OH left on hafnia after a short and a long purge

An ALD cycle for hafnia is modelled here as a water pulse, a purge, a pulse of hafnium precursor and a second purge. The water pulse covers the surface with hydroxyl groups (OH), and the precursor binds by reacting with them. OH that leaves during the first purge is missing when the precursor arrives. This page computes that loss for two purge times and follows it through to the growth per cycle.

Growth per cycle is counted as hafnium atoms added per unit area in one cycle. All surface parameters below are assumed, so the results belong to a model hafnia surface.

PROBLEM

A hafnia surface is saturated with OH by a water pulse and then purged at constant temperature T. Run A has a purge time t_A = 1 s and run B has t_B = 1000 s. The main temperature is 500 K; 400 K and 600 K are used for comparison.

Premises for the OH loss:

• OH groups leave in fixed pairs, 2 OH → H₂O + O, where the O stays on the surface. Each pair reacts independently of the others, so its loss is first order.
• The water formed is swept away and does not return.
• The rate constant of a pair is k = ν exp(−E/(RT)), with an assumed prefactor ν = 10¹³ s⁻¹ that is the same for all pairs and independent of T.
• At the start of the purge the activation energies E are spread uniformly from E₁ = 80 kJ/mol to E₂ = 240 kJ/mol. Both limits are assumed.
• The OH density at the start of the purge is N₀ = 8 nm⁻² (assumed), in both runs and at all three temperatures.

Premises for the precursor pulse:

• Each hafnium atom that binds uses b = 2 OH groups (assumed).
• The ligands of the bound precursor leave room for at most q_s = 2.5 Hf nm⁻² (assumed). This is the steric ceiling.
• The uptake q is the smaller of N_OH/b and q_s. No OH is lost thermally during the precursor pulse.

Find:

(a) the fraction θ of OH left and the density N_OH after each purge at 500 K;
(b) the change of N_OH with temperature for each purge time;
(c) the temperature at which run B leaves as much OH as run A leaves at 500 K;
(d) the growth per cycle in both runs at the three temperatures, and the temperature at which each run changes from steric to site-limited growth;
(e) the temperature range in which the straight line for θ can be used.

Conventions: E is a molar energy, R = 8.3145 J/(mol K) is the gas constant, ln is the natural logarithm, and ΔE = E₂ − E₁ = 160 kJ/mol.

SOLUTION

Step 1. One activation energy

A group of pairs with the same E decays at the rate k times the number present. The fraction of this group that survives to time t is therefore

S(E,t) = exp[−νt exp(−E/(RT))].   (1)

For small E the inner exponential is large and S is close to 0. For large E it is small and S is close to 1. The change between these two limits is a front on the energy axis.

The width of the front follows from (1). S equals 1/10 where νt exp(−E/(RT)) = ln 10, and 9/10 where it equals ln(10/9). Taking logarithms and subtracting gives the energy between these points:

width = RT ln[ln 10 / ln(10/9)] = 3.084 RT.

At 500 K this is 12.8 kJ/mol, compared with a band of 160 kJ/mol.

Step 2. Average over the band

With a uniform distribution, each energy interval dE holds the fraction dE/ΔE of the pairs. The fraction of OH left is

θ(t) = (1/ΔE) ∫ S(E,t) dE, from E = E₁ to E₂.   (2)

Substitute u = νt exp(−E/(RT)). Then dE = −RT du/u, and the limits become

u₁ = νt exp(−E₁/(RT)),   u₂ = νt exp(−E₂/(RT)).

Since E₁ < E₂, u₁ is the larger of the two. The minus sign reverses the limits:

θ = (RT/ΔE) ∫ (e⁻ᵘ/u) du, from u₂ to u₁.

Define J(u) = ∫ (e⁻ˢ/s) ds from s = u to ∞. Then

θ = (RT/ΔE) [J(u₂) − J(u₁)].   (3)

No approximation has been made so far.

Step 3. The two ends of the band

When the front lies well inside the band, u₂ is much smaller than 1 and u₁ is much larger than 1. Each end needs its own estimate of J.

Large u: in the integral for J(u), s is larger than u, so 1/s is smaller than 1/u. Hence

0 < J(u) < e⁻ᵘ/u.   (4)

Small u: integrate J by parts, with 1/s as the derivative of ln s:

J(u) = −e⁻ᵘ ln u + ∫ e⁻ˢ ln s ds, from s = u to ∞.

Add ln u to both sides and let u go to 0. The term (1 − e⁻ᵘ) ln u vanishes, and the integral tends to its value from 0 to ∞, which is −γ. Here γ = 0.5772 is Euler's constant. So J(u) + ln u tends to −γ.

The derivative of J(u) + ln u is (1 − e⁻ᵘ)/u. Integrating it from 0 gives

J(u) = −γ − ln u + K(u),   K(u) = ∫ [(1 − e⁻ˢ)/s] ds, from 0 to u.   (5)

For s > 0, 1 − e⁻ˢ lies between 0 and s. The integrand of K therefore lies between 0 and 1, and 0 < K(u) < u.

Step 4. The working formula

Put (5) for u₂ into (3), with ln u₂ = ln(νt) − E₂/(RT):

θ = [E₂ − RT(ln(νt) + γ)]/ΔE + (RT/ΔE) [K(u₂) − J(u₁)].   (6)

Dropping the last term leaves the working formula:

θ ≈ (E₂ − E*)/ΔE,   E* = RT Λ,   Λ = ln(νt) + γ.   (7)

E* is the position of an equivalent sharp front. If all pairs below E* were gone and all pairs above it were left, the total would be the θ of (7).

By (4) and the bound on K, the error of (7) is limited on both sides:

−(RT/ΔE) exp(−u₁)/u₁ < θ − (E₂ − E*)/ΔE < (RT/ΔE) u₂.   (8)

Equation (7) is linear in T at fixed t, because E* is proportional to T. It is linear in ln t at fixed T.

Step 5. Part (a): OH left at 500 K

The thermal energy is RT = 4.157 kJ/mol. The product νt has no unit, since s⁻¹ × s = 1.

Run A, t_A = 1 s:
Λ_A = ln(νt_A) + γ = 29.934 + 0.5772 = 30.511
E*_A = 4.157 kJ/mol × 30.511 = 126.8 kJ/mol
θ_A = (240 − 126.8) kJ/mol / (160 kJ/mol) = 0.707
N_OH,A = θ_A N₀ = 5.66 nm⁻²

Run B, t_B = 1000 s:
Λ_B = ln(νt_B) + γ = 36.841 + 0.5772 = 37.419
E*_B = 4.157 kJ/mol × 37.419 = 155.6 kJ/mol
θ_B = (240 − 155.6) kJ/mol / (160 kJ/mol) = 0.528
N_OH,B = θ_B N₀ = 4.22 nm⁻²

Numerical integration of (2), without the approximation in (7), gives θ_A = 0.70725 and θ_B = 0.52776. Formula (7) gives 0.70725 and 0.52776.

The difference between the runs follows directly from (7), since ν and γ cancel:

θ_A − θ_B = (RT/ΔE) ln(t_B/t_A) = 0.179.   (9)

Each factor of 10 in purge time removes the fraction RT ln 10/ΔE = 0.0598 of the initial OH.

A single activation energy behaves differently. By (1), its survival falls from 9/10 to 1/10 when t grows by the factor ln 10/ln(10/9) = 21.9. Over the same factor in time, the band loses the fraction 0.0801 of its initial OH while the front stays well inside it. The spread of activation energies turns a sharp drop in time into a slow logarithmic one.

Equation (9) can also be read backwards. The number of OH groups per unit area and unit energy is

N₀/ΔE = (N_OH,A − N_OH,B)/[RT ln(t_B/t_A)] = 0.0500 nm⁻² per kJ/mol.

Two OH densities at one temperature thus give the site density on the energy axis, and ν need not be known.

Step 6. Part (b): change with temperature

Differentiate N_OH = N₀θ from (7) at fixed t:

dN_OH/dT = −N₀RΛ/ΔE.   (10)

Run A: dN_OH/dT = −0.0127 nm⁻² K⁻¹
Run B: dN_OH/dT = −0.0156 nm⁻² K⁻¹

The line for the long purge is steeper by the factor Λ_B/Λ_A = 1.23. The OH densities at the three temperatures are:

400 K: run A 6.93 nm⁻², run B 5.78 nm⁻²
500 K: run A 5.66 nm⁻², run B 4.22 nm⁻²
600 K: run A 4.39 nm⁻², run B 2.67 nm⁻²

The gap between the runs grows in proportion to T, as (9) requires.

Step 7. Part (c): trading time for temperature

In (7), T and t enter through the product TΛ. Two purges leave the same OH when their fronts E* coincide. Run B at temperature T′ matches run A at T when T′Λ_B = TΛ_A:

T′ = TΛ_A/Λ_B = 500 K × 30.511/37.419 = 408 K.

The long purge must run 92.3 K cooler to keep the same OH density.

Step 8. Part (d): growth per cycle

The uptake is the smaller of N_OH/b and q_s. The two are equal at the OH density bq_s = 5 nm⁻². Above this density the ligands set the growth; below it the OH groups do.

At 500 K:

Run A: N_OH/b = 2.83 nm⁻², which is above q_s. Growth is steric, q_A = 2.50 Hf nm⁻² per cycle.
Run B: N_OH/b = 2.11 nm⁻², which is below q_s. Growth is site-limited, q_B = 2.11 Hf nm⁻² per cycle.

The ratio of OH densities is N_OH,B/N_OH,A = 0.746, while the ratio of growth per cycle is q_B/q_A = 0.844. The growth falls less than the OH density because run A has more OH than the precursor can use.

At the other two temperatures:

400 K: q_A = 2.50 and q_B = 2.50 Hf nm⁻² per cycle. Both runs are at the steric ceiling, so the growth does not show the difference in OH.
600 K: q_A = 2.19 and q_B = 1.33 Hf nm⁻² per cycle. Both runs are site-limited, so the growth is proportional to the OH density.

The change of regime occurs where θ = θ_s = bq_s/N₀ = 0.625. Solving (7) for T gives

T_s = (E₂ − θ_sΔE)/(RΛ).   (11)

The numerator is 140 kJ/mol. Hence

Run A: T_s = 552 K
Run B: T_s = 450 K

Below T_s the growth per cycle is constant in temperature. Above T_s it falls linearly while (7) applies, with the slope of (10) divided by b. The longer purge moves the end of the constant region down by 102 K.

The plot below shows the growth per cycle against temperature for purges of 1 s (run A) and 1000 s (run B), calculated with (7) for N₀ = 8 nm⁻², b = 2, q_s = 2.5 Hf nm⁻² and the same ν and energy band as above. The two curves coincide at the steric ceiling up to T_s of run B, and between the two marked temperatures only run B has left it. Above T_s of run A both curves fall, run B more steeply.

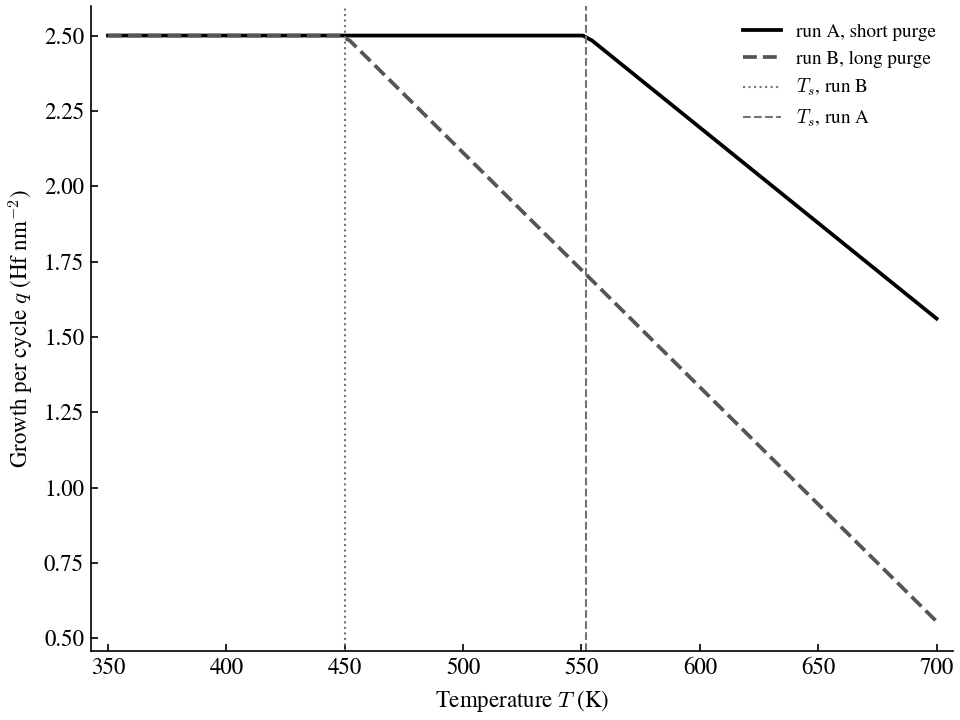

Step 9. Part (e): range of the straight line

The line (7) reaches θ = 1 when E* = E₁ and θ = 0 when E* = E₂. The corresponding temperatures are E₁/(RΛ) and E₂/(RΛ):

Run A: 315 K and 946 K
Run B: 257 K and 771 K

The line must be used between these temperatures and away from both. The bound (8) says how far away. Written with the distance of the front from each edge, the two quantities in the bound are

u₁ = exp[(E* − E₁)/(RT) − γ],   u₂ = exp[−(E₂ − E*)/(RT) − γ].

Among the six cases of this problem, u₂ is largest for run B at 600 K, where u₂ = 1.28 × 10⁻⁵. The upper bound on the error of θ is then (RT/ΔE)u₂ = 4.0 × 10⁻⁷. The smallest u₁ occurs for run A at 400 K, where u₁ = 357. There exp(−u₁)/u₁ is smaller than the largest u₂. All six values of θ therefore agree with (3) to within the upper bound just given.

At the edges the corners of the line are rounded. Take run A at 315 K, where E* = E₁ and u₁ = exp(−γ). The line gives θ = 1, but (6) gives

θ = 1 − (RT/ΔE) [J(exp(−γ)) − K(u₂)].

Here J(exp(−γ)) = 0.492, and K(u₂) is smaller than u₂ = 1.8 × 10⁻²⁷. The result is θ = 0.9919.

At 946 K the line gives θ = 0 for run A. Now u₂ = exp(−γ), and (3) gives

θ = (RT/ΔE) [J(exp(−γ)) − J(u₁)],   u₁ = 3.83 × 10⁸.

By (4), J(u₁) is below exp(−u₁)/u₁ and does not change the printed digits. The result is θ = 0.0242. Some OH therefore remains at the temperature where the straight line predicts none.

RESULT

For first-order loss with a uniform band of activation energies, and with the front well inside the band,

θ ≈ [E₂ − RT(ln(νt) + γ)]/(E₂ − E₁).

On the model hafnia surface at 500 K, lengthening the purge from 1 s to 1000 s lowers the OH density from 5.66 to 4.22 nm⁻². The growth per cycle falls from 2.50 to 2.11 Hf nm⁻², as the surface passes from steric to site-limited growth.